# Wigner function as displaced parity, and the phonon Fock states of a sapphire resonator

**Question.** One acoustic mode of a resonator is a harmonic oscillator with state $\rho$. Starting from Wigner's integral, show that the Wigner function is the mean of a displaced parity operator. Deduce its bound, its marginals and the overlap formula. Find it for the Fock states, and calculate for $n=1$ to $7$ the displacement, and the strain in a sapphire model resonator, at which the mean displaced parity first vanishes.

## Premises and conventions

The ladder operators obey $[a,a^\dagger]=1$, and $a^\dagger a|n\rangle=n|n\rangle$. The dimensionless quadratures are

$$X=\frac{a+a^\dagger}{\sqrt2},\qquad P=\frac{a-a^\dagger}{i\sqrt2},\qquad [X,P]=i .$$

Position states obey $X|q\rangle=q|q\rangle$ and $\langle q|q'\rangle=\delta(q-q')$. A phase-space point is written as

$$\alpha=\frac{x+ip}{\sqrt2},\qquad d^2\alpha=d(\mathrm{Re}\,\alpha)\,d(\mathrm{Im}\,\alpha)=\tfrac12\,dx\,dp .$$

The displacement and parity operators are

$$D(\alpha)=e^{\alpha a^\dagger-\alpha^*a},\qquad \Pi=(-1)^{a^\dagger a}.$$

The state $\rho$ is positive with unit trace. Its kernel $\langle q|\rho|q'\rangle$ is taken to be smooth and, with all its derivatives, to fall faster than any power of $|q|+|q'|$. Equivalently, its Fock matrix elements $\rho_{mn}$ fall faster than any power of $m+n$. This condition permits the exchanges of integrals below, and every Fock state meets it.

The Wigner function, normalised with respect to $dx\,dp$, is defined by

$$w(x,p)=\frac1\pi\int_{-\infty}^{\infty}dy\;e^{2ipy}\,\langle x-y|\rho|x+y\rangle .\tag{1}$$

With respect to $d^2\alpha$ the same distribution has the density $W(\alpha)=2\,w(x,p)$, because $W\,d^2\alpha=w\,dx\,dp$.

## (a) Displaced parity

**Action of the displacement.** Inserting $a=(X+iP)/\sqrt2$ gives

$$\alpha a^\dagger-\alpha^*a=\tfrac12(x+ip)(X-iP)-\tfrac12(x-ip)(X+iP)=i(pX-xP).$$

Put $A=ipX$ and $B=-ixP$. Their commutator $[A,B]=xp\,[X,P]=ixp$ is a number, so the Baker–Campbell–Hausdorff formula reads $e^{A+B}=e^Ae^Be^{-[A,B]/2}$. Therefore

$$D(\alpha)=e^{-ixp/2}\,e^{ipX}\,e^{-ixP}.$$

Since $e^{-ixP}|q\rangle=|q+x\rangle$,

$$D(\alpha)|q\rangle=e^{-ixp/2}e^{ip(q+x)}|q+x\rangle=e^{ip(q+x/2)}|q+x\rangle .\tag{2}$$

**Action of the parity.** The ground-state wave function is an even Gaussian. In the position representation $a^\dagger=(q-d/dq)/\sqrt2$, which turns an even function into an odd one and the reverse. Hence $\psi_n(-q)=(-1)^n\psi_n(q)$. The operator $\Pi$ thus reflects each basis function, so $\Pi|q\rangle=|-q\rangle$ and

$$\Pi=\int dq\;|q\rangle\langle -q| .$$

**Combination.** Equation (2) is applied to the ket $|q\rangle$, and its adjoint to the bra $\langle-q|$:

$$D(\alpha)\Pi D^\dagger(\alpha)=\int dq\;e^{ip(q+x/2)}\,|x+q\rangle\langle x-q|\,e^{-ip(-q+x/2)}
=\int dq\;e^{2ipq}\,|x+q\rangle\langle x-q| .$$

Multiplication by $\rho$ and the trace give

$$\mathrm{Tr}[\rho D(\alpha)\Pi D^\dagger(\alpha)]=\int dq\;e^{2ipq}\langle x-q|\rho|x+q\rangle=\pi\,w(x,p).$$

Since $W=2w$,

$$\boxed{W(\alpha)=\frac2\pi\,\mathrm{Tr}\!\left[\rho\,D(\alpha)(-1)^{a^\dagger a}D^\dagger(\alpha)\right]}\tag{3}$$

By cyclicity of the trace, $W(\alpha)$ is $2/\pi$ times the mean parity of the state $D^\dagger(\alpha)\rho D(\alpha)$, which is $\rho$ displaced by $-\alpha$.

## (b) Reality and bound

The operator $\Pi$ is Hermitian with $\Pi^2=1$. Because $D$ is unitary, $K=D\Pi D^\dagger$ is also Hermitian with $K^2=1$, so its eigenvalues are $\pm1$. Hence $W$ is real.

Write $\rho=\sum_j r_j|\phi_j\rangle\langle\phi_j|$ with normalised $\phi_j$, $r_j\ge0$ and $\sum_jr_j=1$. Each mean $\langle\phi_j|K|\phi_j\rangle$ lies between $-1$ and $1$, and so does their weighted average. Thus

$$\boxed{|W(\alpha)|\le\frac2\pi}\tag{4}$$

At $\alpha=0$ a Fock state is an eigenstate of $K=\Pi$, and $W_n(0)=(2/\pi)(-1)^n$ attains the bound.

## (c) Marginals

**Position.** Integrate (1) over $p$ with $\int dp\,e^{2ipy}=2\pi\,\delta(2y)=\pi\,\delta(y)$:

$$\int dp\;w(x,p)=\int dy\;\delta(y)\,\langle x-y|\rho|x+y\rangle=\langle x|\rho|x\rangle .\tag{5}$$

This is the probability density of $X$. A further integration over $x$ gives $\int W\,d^2\alpha=\mathrm{Tr}\,\rho=1$.

**Any quadrature.** Let $U=e^{-i\theta a^\dagger a}$. Then $U^\dagger aU=a\,e^{-i\theta}$, and therefore

$$X_\theta\equiv U^\dagger XU=X\cos\theta+P\sin\theta .$$

The eigenstates of $X_\theta$ are $U^\dagger|q\rangle$, so its density is $\langle q|U\rho U^\dagger|q\rangle$. This is the position density of the rotated state $\rho'=U\rho U^\dagger$. The rotation multiplies the Fock matrix elements by phases, so $\rho'$ satisfies the same premises as $\rho$.

The Wigner function of $\rho'$ follows from (3). Since $U$ commutes with $\Pi$, and $U^\dagger D(\alpha)U=D(\alpha e^{i\theta})$,

$$W'(\alpha)=\frac2\pi\mathrm{Tr}\!\left[\rho\,D(\alpha e^{i\theta})\Pi D^\dagger(\alpha e^{i\theta})\right]=W(\alpha e^{i\theta}).$$

For $\alpha=(q+is)/\sqrt2$ the rotated point has the coordinates $x=q\cos\theta-s\sin\theta$ and $p=q\sin\theta+s\cos\theta$. Equation (5) applied to $\rho'$ gives

$$\boxed{\mathcal P_\theta(q)=\int ds\;w(q\cos\theta-s\sin\theta,\;q\sin\theta+s\cos\theta)}\tag{6}$$

The density of each quadrature is therefore the integral of $w$ along the lines on which that quadrature is constant.

## (d) Overlap of two states

Insert (1) for both states and integrate first over $p$, with $\int dp\,e^{2ip(y+y')}=\pi\,\delta(y+y')$. The delta function sets $y'=-y$:

$$\int dx\,dp\;w_1w_2=\frac1\pi\int dx\,dy\;\langle x-y|\rho_1|x+y\rangle\langle x+y|\rho_2|x-y\rangle .$$

Now set $u=x-y$ and $v=x+y$, for which $du\,dv=2\,dx\,dy$:

$$\int dx\,dp\;w_1w_2=\frac1{2\pi}\int du\,dv\;\langle u|\rho_1|v\rangle\langle v|\rho_2|u\rangle=\frac{1}{2\pi}\mathrm{Tr}(\rho_1\rho_2).$$

In terms of $W=2w$ and $d^2\alpha=\frac12dx\,dp$, the left side is $\frac12\int W_1W_2\,d^2\alpha$. Hence

$$\boxed{\mathrm{Tr}(\rho_1\rho_2)=\pi\int W_1(\alpha)W_2(\alpha)\,d^2\alpha}\tag{7}$$

For two orthogonal pure states the left side vanishes. Their Wigner functions then have a product that integrates to zero, so two such functions cannot both be positive everywhere.

## (e) Fock states

**Reduction to one displacement.** From $\Pi a\Pi=-a$ follows $\Pi D^\dagger(\alpha)\Pi=\Pi D(-\alpha)\Pi=D(\alpha)$. Using $\Pi^2=1$,

$$D(\alpha)\Pi D^\dagger(\alpha)=D(\alpha)\,[\Pi D^\dagger(\alpha)\Pi]\,\Pi=D(\alpha)^2\,\Pi=D(2\alpha)\,\Pi .$$

With $\Pi|n\rangle=(-1)^n|n\rangle$, equation (3) becomes

$$W_n(\alpha)=\frac2\pi(-1)^n\langle n|D(2\alpha)|n\rangle .\tag{8}$$

**Diagonal element.** For any complex $\beta$, the commutator $[\beta a^\dagger,-\beta^*a]=|\beta|^2$ is a number. The Baker–Campbell–Hausdorff formula gives

$$D(\beta)=e^{-|\beta|^2/2}\,e^{\beta a^\dagger}e^{-\beta^*a}.$$

Repeated lowering yields $a^k|n\rangle=\sqrt{n!/(n-k)!}\;|n-k\rangle$ for $k\le n$, and zero for $k>n$. Thus

$$e^{-\beta^*a}|n\rangle=\sum_{k=0}^n\frac{(-\beta^*)^k}{k!}\sqrt{\frac{n!}{(n-k)!}}\;|n-k\rangle,$$

$$\langle n|e^{\beta a^\dagger}=\sum_{k=0}^n\frac{\beta^k}{k!}\sqrt{\frac{n!}{(n-k)!}}\;\langle n-k| .$$

In the product, orthogonality leaves the terms with equal $k$:

$$\langle n|D(\beta)|n\rangle=e^{-|\beta|^2/2}\sum_{k=0}^n\frac{n!}{(k!)^2(n-k)!}\left(-|\beta|^2\right)^k=e^{-|\beta|^2/2}L_n(|\beta|^2).$$

The sum is the Laguerre polynomial $L_n$, with $L_n(0)=1$. Setting $\beta=2\alpha$ in (8) gives

$$\boxed{W_n(\alpha)=\frac2\pi(-1)^n\,e^{-2|\alpha|^2}L_n(4|\alpha|^2)}\tag{9}$$

## (f) The innermost zero

By (9), the zeros of $W_n$ are circles $4|\alpha|^2=u$ with $L_n(u)=0$. The recurrence of the Laguerre polynomials,

$$u\,L_k=(2k+1)L_k-(k+1)L_{k+1}-k\,L_{k-1},$$

is written for $k=0,\dots,n-1$. If $L_n(u)=0$, these $n$ equations state that the vector $(L_0,\dots,L_{n-1})$ is an eigenvector, with eigenvalue $u$, of the real symmetric matrix

$$J_{kk}=2k+1,\qquad J_{k,k+1}=J_{k+1,k}=-(k+1).$$

Conversely, the rows of $Jv=uv$ fix every component from the first one, $v_k=v_0L_k(u)$ with $v_0\ne0$. The last row then requires $L_n(u)=0$. The eigenvalues of $J$ are therefore the zeros of $L_n$.

Each eigenvalue has one independent eigenvector, so the symmetric matrix $J$ has $n$ distinct real eigenvalues. Since $L_n$ has degree $n$, all its zeros are simple. They are positive, because every term of the sum for $L_n(u)$ is non-negative when $u\le0$ and the term $k=0$ equals 1.

Let $u_n$ be the smallest eigenvalue. The innermost zero of $W_n$ lies at

$$|\alpha|=\alpha_n=\tfrac12\sqrt{u_n}.\tag{10}$$

Inside this circle $W_n$ has the sign $(-1)^n$, and on crossing it the sign changes. Every Fock state with $n\ge1$ therefore has a region of negative $W_n$.

The plot below shows $W_n$ from (9) against $|\alpha|$ for $n=1$, 2 and 7. Each curve starts at one of the bounds $\pm2/\pi$, and its first crossing of the zero line is the innermost zero $\alpha_n$. This crossing lies closer to the origin for the larger $n$.

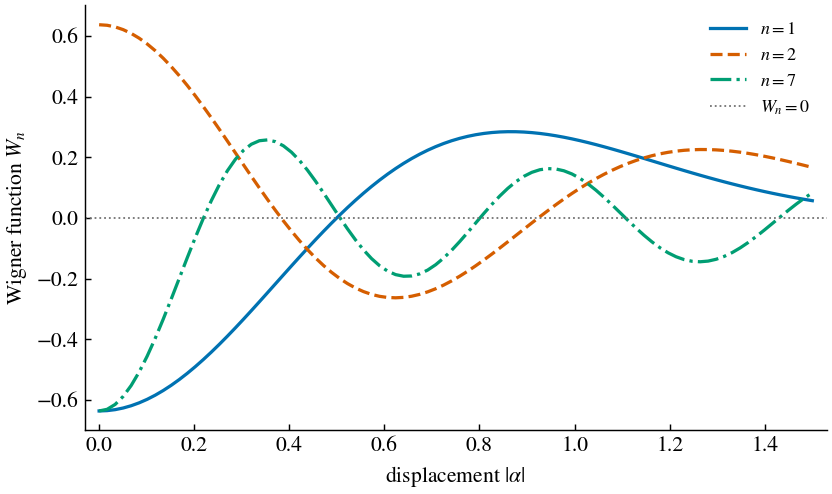

## (g) Numerical illustration: sapphire resonator

**Model.** A sapphire plate has its thickness $L$ along the crystal's $c$ axis, which is the 3-axis of the elastic constants. One longitudinal standing wave is considered, with $m$ half-waves between free faces. Its strain $S$ along $c$ is uniform over a cross-section $A$, and the other strain components are zero. The assumed parameters are a mode frequency $f=\omega/2\pi$ of 6 GHz, a thickness of 400 µm and a cross-section of 2000 µm². The stiffness is $C_{33}=$ 500.9 GPa (compiled value, Oses 2018).

**Strain per unit of $X$.** The strain vanishes at free faces, so with $X$ chosen proportional to strain,

$$S(z)=s\,X\sin\frac{m\pi z}{L}.$$

The mode Hamiltonian is $\hbar\omega(a^\dagger a+\frac12)=\frac12\hbar\omega(X^2+P^2)$, and its $X^2$ term is the elastic energy. The elastic energy density is $\frac12C_{33}S^2$, and $\sin^2$ integrates to $L/2$ over the thickness:

$$\frac12C_{33}\,s^2X^2\,\frac{AL}{2}=\frac12\hbar\omega X^2
\quad\Longrightarrow\quad s=\sqrt{\frac{2\hbar\omega}{C_{33}AL}} .$$

The model gives $s=$ 4.45 × 10⁻¹².

**Strain of the displacement.** From $D^\dagger(\alpha)XD(\alpha)=X+\sqrt2\,\mathrm{Re}\,\alpha$, a displacement of real amplitude $\alpha_n$, of either sign, shifts the mean of $X$ by the magnitude $\sqrt2\,\alpha_n$. The peak of the mean strain along $z$ then shifts by

$$\varepsilon_n=\sqrt2\,s\,\alpha_n=\sqrt{\frac{\hbar\omega\,u_n}{C_{33}AL}} .\tag{11}$$

The smallest eigenvalues of $J$ for $n=1$ to $7$, with (9), (10) and (11), give:

| $n$ | $W_n(0)$ | $u_n$ | $\alpha_n$ | $\varepsilon_n$ |
|---|---|---|---|---|
| 1 | −0.637 | 1.00 | 0.500 | 3.15 × 10⁻¹² |
| 2 | 0.637 | 0.586 | 0.383 | 2.41 × 10⁻¹² |
| 3 | −0.637 | 0.416 | 0.322 | 2.03 × 10⁻¹² |
| 4 | 0.637 | 0.323 | 0.284 | 1.79 × 10⁻¹² |
| 5 | −0.637 | 0.264 | 0.257 | 1.62 × 10⁻¹² |
| 6 | 0.637 | 0.223 | 0.236 | 1.49 × 10⁻¹² |
| 7 | −0.637 | 0.193 | 0.220 | 1.38 × 10⁻¹² |

**Answer.** The central value alternates between the two bounds of (4). The displacement that first brings the mean parity to zero falls at each step from $n=1$ to $n=7$. For $n=7$ it is 0.220, less than half of the value 0.500 for $n=1$. In the model resonator the corresponding peak strain shifts are 1.38 × 10⁻¹² and 3.15 × 10⁻¹².